# How a travelling saw wire answers to a change of speed, tension, diameter or span

A slurry wire of diameter 0.16 mm runs at $V=$ 12 m/s under a tension $T=$ 25 N. Model it as a uniform, perfectly flexible steel wire with an assumed density of 7800 kg/m³ and an assumed free span $L=$ 0.4 m between two guides.

**Question.** One condition is changed at a time: speed, tension, diameter or span. In which direction, and by how much, do the fundamental frequency and the critical speed move?

**Premises.** The guides hold the wire at zero transverse displacement at $x=0$ and $x=L$. Displacements are small. The span touches no ingot, and gravity, damping and slurry mass are left out. $T$ is the tensile force in the running wire, and it is held fixed when $V$ changes. Frequencies are in cycles per second, as seen by an observer at rest.

## Step 1: The waves

Let $w(x,t)$ be the displacement at the fixed position $x$, and $m$ the mass per length. A piece of wire moves along $x$ at speed $V$, so its transverse acceleration is $w_{tt}+2Vw_{xt}+V^2w_{xx}$. The tension supplies the force $Tw_{xx}$ per length. With $c=\sqrt{T/m}$,

$$w_{tt}+2Vw_{xt}+(V^2-c^2)w_{xx}=0 .$$

**Predict:** how fast do waves travel past the guides?

*Answer.* At $c+V$ downstream and $c-V$ upstream. For $0\le V<c$ the solution is

$$w=F\!\left(t-\frac{x}{c+V}\right)+G\!\left(t+\frac{x}{c-V}\right).$$

## Step 2: The frequencies

The condition $w(0,t)=0$ gives $G=-F$. The condition $w(L,t)=0$ then requires $F$ to repeat after the round-trip time

$$\tau=\frac{L}{c+V}+\frac{L}{c-V}=\frac{2Lc}{c^2-V^2}.$$

Sinusoidal motions therefore have the frequencies

$$f_n=\frac{n}{\tau}=\frac{n(c^2-V^2)}{2Lc},\qquad n=1,2,3,\dots$$

As $V$ rises to $c$, the upstream wave speed falls to zero and every $f_n$ tends to zero. The critical speed is $V_{\text{crit}}=c$.

For the model wire, $m=\pi\rho d^2/4=$ 0.157 g/m, where $\rho$ is the density and $d$ the diameter. This gives $c=$ 399 m/s and $f_1=$ 498.63 Hz. Define $\beta=V/c$; here $\beta^2=$ 9.03 × 10⁻⁴.

## Step 3: Double the speed

**Predict:** the speed goes from 12 to 24 m/s. Does $f_1$ halve, double or barely move?

*Reasoning.* Motion shortens the downstream trip and lengthens the upstream trip. Reversing the sign of $V$ exchanges the two trips and leaves $\tau$ unchanged, so the effect enters through $V^2$. The frequency must fall, by an amount set by the small number $\beta^2$.

*Calculation.* The factor $1-\beta^2$ becomes $1-4\beta^2$, so

$$\frac{\Delta f_1}{f_1}=-\frac{3\beta^2}{1-\beta^2}.$$

The fall is 0.271 %. The critical speed stays put, because $c$ contains $T$ and $m$ but not $V$.

## Step 4: Lower the tension

**Predict:** the tension drops from 25 to 20 N. Does $f_1$ fall by the same factor as $c$, or further?

*Reasoning.* Lower tension slows the waves. The unchanged wire speed is then a larger fraction of $c$, which lowers $f_1$ again. Both effects have the same sign, so $f_1$ falls further than $c$.

*Calculation.* If $c$ changes by a factor $r$, with $rc>V$, then

$$\frac{f_1'}{f_1}=r\,\frac{1-\beta^2/r^2}{1-\beta^2}.$$

Here $r=\sqrt{T'/T}=$ 0.89443, while the frequency ratio is 0.89423.

## Step 5: Fit a thinner wire

**Predict:** the diameter becomes 0.15 mm at the original tension. Which way does $f_1$ move?

*Reasoning.* The same force now pulls on less mass per length. Waves run faster, so both $f_1$ and the critical speed rise.

*Calculation.* Since $m\propto d^2$, $r=d/d'=$ 1.0667. The formula of Step 4 gives a frequency ratio of 1.0668, slightly above $r$ because $\beta$ has decreased.

## Step 6: Lengthen the span

**Predict:** the span grows from 0.4 to 0.8 m. What happens to each quantity?

*Answer.* Both trips take twice as long, so $f_1$ halves. The wave speed does not contain $L$, so the critical speed is unchanged.

## Compare the responses

Each row changes one condition of the original model wire.

| Condition | $f_1$ (Hz) | Change in $f_1$ (%) | $V_{\text{crit}}$ (m/s) |
|---|---:|---:|---:|
| Original | 498.63 | 0 | 399 |
| $V=$ 24 m/s | 497.27 | −0.271 | 399 |
| $T=$ 20 N | 445.88 | −10.6 | 357 |
| $d=$ 0.15 mm | 531.93 | 6.68 | 426 |
| $L=$ 0.8 m | 249.31 | −50 | 399 |

**Last prediction:** what wire speed would halve the original $f_1$ at fixed tension and span?

*Answer.* Setting $c^2-V_{1/2}^2=(c^2-V^2)/2$ gives

$$V_{1/2}=\sqrt{\frac{c^2+V^2}{2}},$$

which is 282 m/s for the model wire.

The curve is nearly flat at low speed and steepens as it falls towards zero at the critical speed. It shows $f_1$ against $V$ for the model wire, with $T=$ 25 N, $d=$ 0.16 mm and $L=$ 0.4 m held fixed. The original speed lies on the flat part, while $V_{1/2}$, where the curve crosses half the original frequency, lies well down the slope.

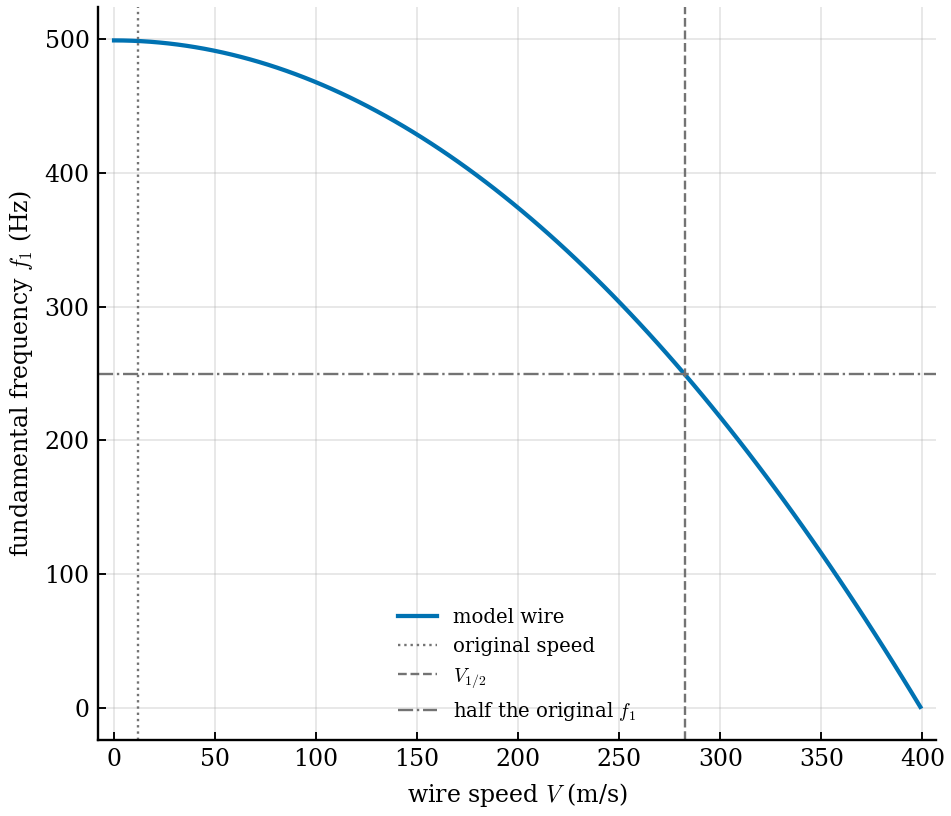

